Direct and exchange interaction with a closed shell: orbital sizes from three energies

1. The problem

In a jellium model of the Na₈ cluster, eight electrons fill the shells 1s² 1p⁶ of a spherical well, where the label 1 marks a nodeless radial function. A ninth electron enters a 1d orbital. The state is one Slater determinant, the core orbitals are held fixed, and the electrons interact through V = κ/r₁₂, with κ = e²/(4πε₀).

By the Slater–Condon rules, the added electron's repulsion energy with the core is J − K_s − K_p. Here J is the direct energy with the whole core, and K_s and K_p are the exchange energies with the two shells. The following values are made for the exercise and rounded as data are, with independent standard uncertainties:

J = (22.9 ± 0.1) eV
K_s = (0.124 ± 0.001) eV
K_p = (0.783 ± 0.005) eV

Assume the normalised oscillator radial functions

P_l(r) = N_l r^(l+1) exp(−r²/(2λ²)), N_l² = 2/(Γ(l + 3/2) λ^(2l+3)),

with λ = α for the 1d orbital and λ = β for both core shells. Different l makes the shells orthogonal for any α and β. Find these two lengths of the model and their uncertainties. At each prompt, answer before reading on.

2. Vertices and lines

An orbital is (P/r)Y_lm times a spin function, with Condon–Shortley phases. Write [j] = 2j + 1, and (j₁ j₂ j₃; m₁ m₂ m₃) for a 3j symbol. For an outer orbital a and a closed shell b we need

J_b = Σ ⟨ab|V|ab⟩, K_b = Σ ⟨ab|V|ba⟩,

summed over all states of the shell. Let C(k,q) = √(4π/[k]) Y_kq, and let r₋ and r₊ be the smaller and larger of r₁ and r₂. The multipole expansion is

V = κ Σ_k (r₋^k/r₊^(k+1)) Σ_q (−1)^q C(k,q; 1) C(k,−q; 2),

where 1 and 2 label the electrons. Its radial integrals, with k as an upper index, are

Rᵏ(ab,cd) = κ ∫∫ P_a(r₁) P_b(r₂) (r₋^k/r₊^(k+1)) P_c(r₁) P_d(r₂) dr₁ dr₂.

The Wigner–Eckart theorem supplies the angular factors:

⟨l m|C(k,q)|l′ m′⟩ = (−1)^(l−m) (l k l′; −m q m′) ⟨l‖Cᵏ‖l′⟩,
⟨l‖Cᵏ‖l′⟩ = (−1)^l √([l][l′]) (l k l′; 0 0 0).

In graphical language, each 3j symbol carrying projections is a vertex with three lines, and summing over a shared projection joins two line ends. Each multipole is thus two vertices joined by a k line, with four free electron ends. Summing over the closed shell joins the two b ends. To evaluate the result, use 3j orthogonality, valid when j₁, j₂ and j obey the triangle rule:

Σ_(m₁,m₂) (j₁ j₂ j; m₁ m₂ m)(j₁ j₂ j′; m₁ m₂ m′) = δ_jj′ δ_mm′/[j].

3. Closing the core line

Predict: in the direct term both b ends sit on one vertex. Which multipoles survive?

The b line closes into a loop. Since (−1)^(l−m) = √[l] (l 0 l; −m 0 m), orthogonality gives

Σ_m (−1)^(l−m) (l k l; −m q m) = √[l] δ_k0 δ_q0.

Only k = 0 survives. Because C(0,0) = 1, all 2[l_b] states of the shell contribute equally:

J_b = 2(2l_b + 1) R⁰(ab,ab).

Predict: in the exchange term each vertex has one a end and one b end. Do the spin factor 2 and the restriction to k = 0 remain?

Neither does. V does not act on spin, so the core states with spin opposite to that of a drop out. Since C(k,q)† = (−1)^q C(k,−q), the angular factor is |⟨a|C(k,q)|b⟩|², summed over q and m_b. The two vertices are now joined by both the k line and the b line, and orthogonality gives this bubble the value 1/[l_a]. Multiplying by the squared reduced element yields

K_b = Σ_k (2l_b + 1) (l_a k l_b; 0 0 0)² Rᵏ(ab,ba).

This enters the energy as −K_b and is independent of m_a. The 3j symbol requires |l_a − l_b| ≤ k ≤ l_a + l_b with l_a + k + l_b even. For the 1d electron,

J = 2R⁰(ds,ds) + 6R⁰(dp,dp),
K_s = (1/5) R²(ds,sd),
K_p = (2/5) R¹(dp,pd) + (9/35) R³(dp,pd).

Predict: if orbital and spin angular momenta are coupled to j, can the data distinguish j_a = 3/2 from j_a = 5/2?

The loop and bubble rules hold for half-integer lines too. The standard reduced element of Cᵏ between spinor harmonics has the square [j_a][j_b] (j_a k j_b; 1/2 0 −1/2)² when l_a + k + l_b is even, and vanishes otherwise. A closed subshell therefore gives

J_b = (2j_b + 1) R⁰(ab,ab),
K_b = Σ_k (2j_b + 1) (j_a k j_b; 1/2 0 −1/2)² Rᵏ(ab,ba), with l_a + k + l_b even.

Add the weights of the p subshells, j_b = 1/2 first and j_b = 3/2 second:

j_a = 3/2: 1/3 + 1/15 = 2/5 for k = 1, and 0 + 9/35 = 9/35 for k = 3.
j_a = 5/2: 0 + 2/5 = 2/5 for k = 1, and 1/7 + 4/35 = 9/35 for k = 3.

The s weight is 1/5 in both cases, and the direct weights still add to 2 and 6. Our radial functions do not depend on j, so the data cannot distinguish the two values.

4. From energies to lengths

Define Λ² = α² + β², u = β²/Λ², v = α²/Λ² = 1 − u and E₀ = κ/(√π Λ). Each radial integrand is a product of powers and exp(−γ₁r₁² − γ₂r₂²). Substitute √γ₁ r₁ = ρ cos θ and √γ₂ r₂ = ρ sin θ, and split the θ range where r₁ = r₂. The ρ integral is a gamma function, and the θ integrals contain powers of sine and cosine. They give

R⁰(ds,ds) = (2/15)(8 + 4u + 3u²) E₀,
R⁰(dp,dp) = (2/15)(8 + 4u + 3u² − 5u³) E₀,
R²(ds,sd) = 8u³v E₀,
R¹(dp,pd) = (88/3) u³v² E₀,
R³(dp,pd) = (56/3) u³v² E₀.

With D(u) = 32 + 16u + 12u² − 15u³, the angular weights lead to

J = (4/15) D E₀, K_s = (8/5) u³v E₀, K_p = (248/15) u³v² E₀.

Predict: which combination of the data removes Λ and is linear in v?

It is K_p/K_s = 31v/3. This ratio fixes v, and J then fixes the scale:

v = 3K_p/(31K_s) = 0.611,
Λ = 4κD/(15√π J) = 0.370 nm,
α = Λ√v = 0.290 nm, β = Λ√u = 0.231 nm.

Since D is positive for u between 0 and 1, these steps give a unique solution whenever J is positive and K_p/K_s lies between 0 and 31/3.

5. How the errors carry through

Predict: which length is more sensitive to an error in the exchange ratio?

Work to first order and set x = δK_p/K_p − δK_s/K_s. Then δv = vx and δu = −vx. With g = D′/D = (16 + 24u − 45u²)/D = 0.473, the scale changes by δΛ/Λ = −δJ/J − vgx. Hence

δα/α = −δJ/J + c_α x, c_α = 1/2 − vg = 0.211,
δβ/β = −δJ/J + c_β x, c_β = −vg − v/(2u) = −1.07.

The core length β is the more sensitive. A positive x lowers Λ, raises v and lowers u, so the two effects oppose each other in α and add in β.

For independent errors the variances add:

σ_x² = (σ_Kp/K_p)² + (σ_Ks/K_s)²,
(σ_α/α)² = (σ_J/J)² + c_α² σ_x²,

and likewise for β. With σ_x = 0.010, the model's lengths are

α = (0.2896 ± 0.0014) nm,
β = (0.2310 ± 0.0027) nm.

Their ratio α/β = √(v/u) does not involve J and has the relative uncertainty σ_x/(2u). Its value, 1.253 ± 0.017, exceeds 1 by more than ten standard uncertainties, so the data reject a common length for all three shells.

How would the two lengths change if the exchange ratio were different? The plot shows α and β over the allowed range of K_p/K_s, with J held at 22.9 eV: the curves cross at K_p/K_s = 31/6, where v = 1/2, while the data lie to the right, at 6.31. There α is already levelling off but β falls steeply, so an error in the ratio mainly affects the core length.

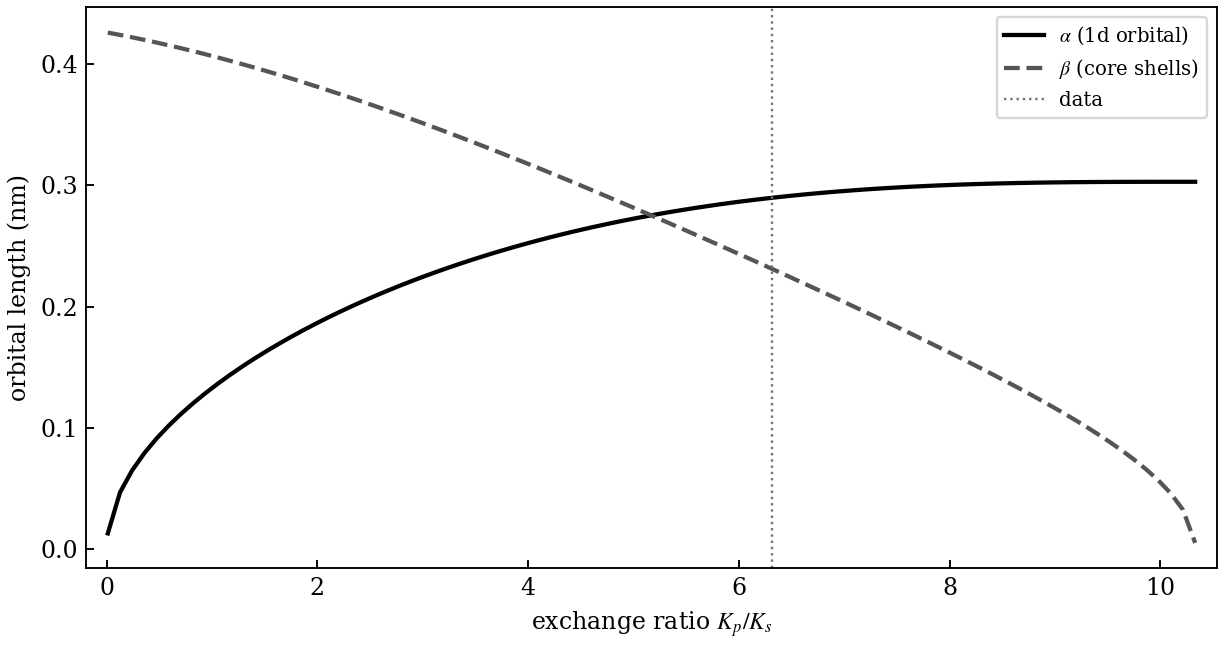

6. The remaining datum

Three data and two parameters leave one test. Eliminating E₀ between J and K_s shows that the model requires

Q = K_s D/(6u³vJ) = 1.

With w = 3v/u − 1 − vg = 3.42, the same differentiation gives

δQ/Q = (1 − w) δK_s/K_s + w δK_p/K_p − δJ/J.

Adding the three contributions in quadrature yields Q = 0.983 ± 0.029, within one standard uncertainty of 1.

Predict: had the spin factor 2 been wrongly kept in both exchange energies, would α, β or Q reveal it?

The factor cancels in K_p/K_s and is absent from J, so α and β would be unchanged. The 6 in Q would become 12, giving 0.491 ± 0.015, more than ten standard uncertainties below 1. Within the model, the data thus require each closed shell to act with both spin directions in the direct term and with one in the exchange term.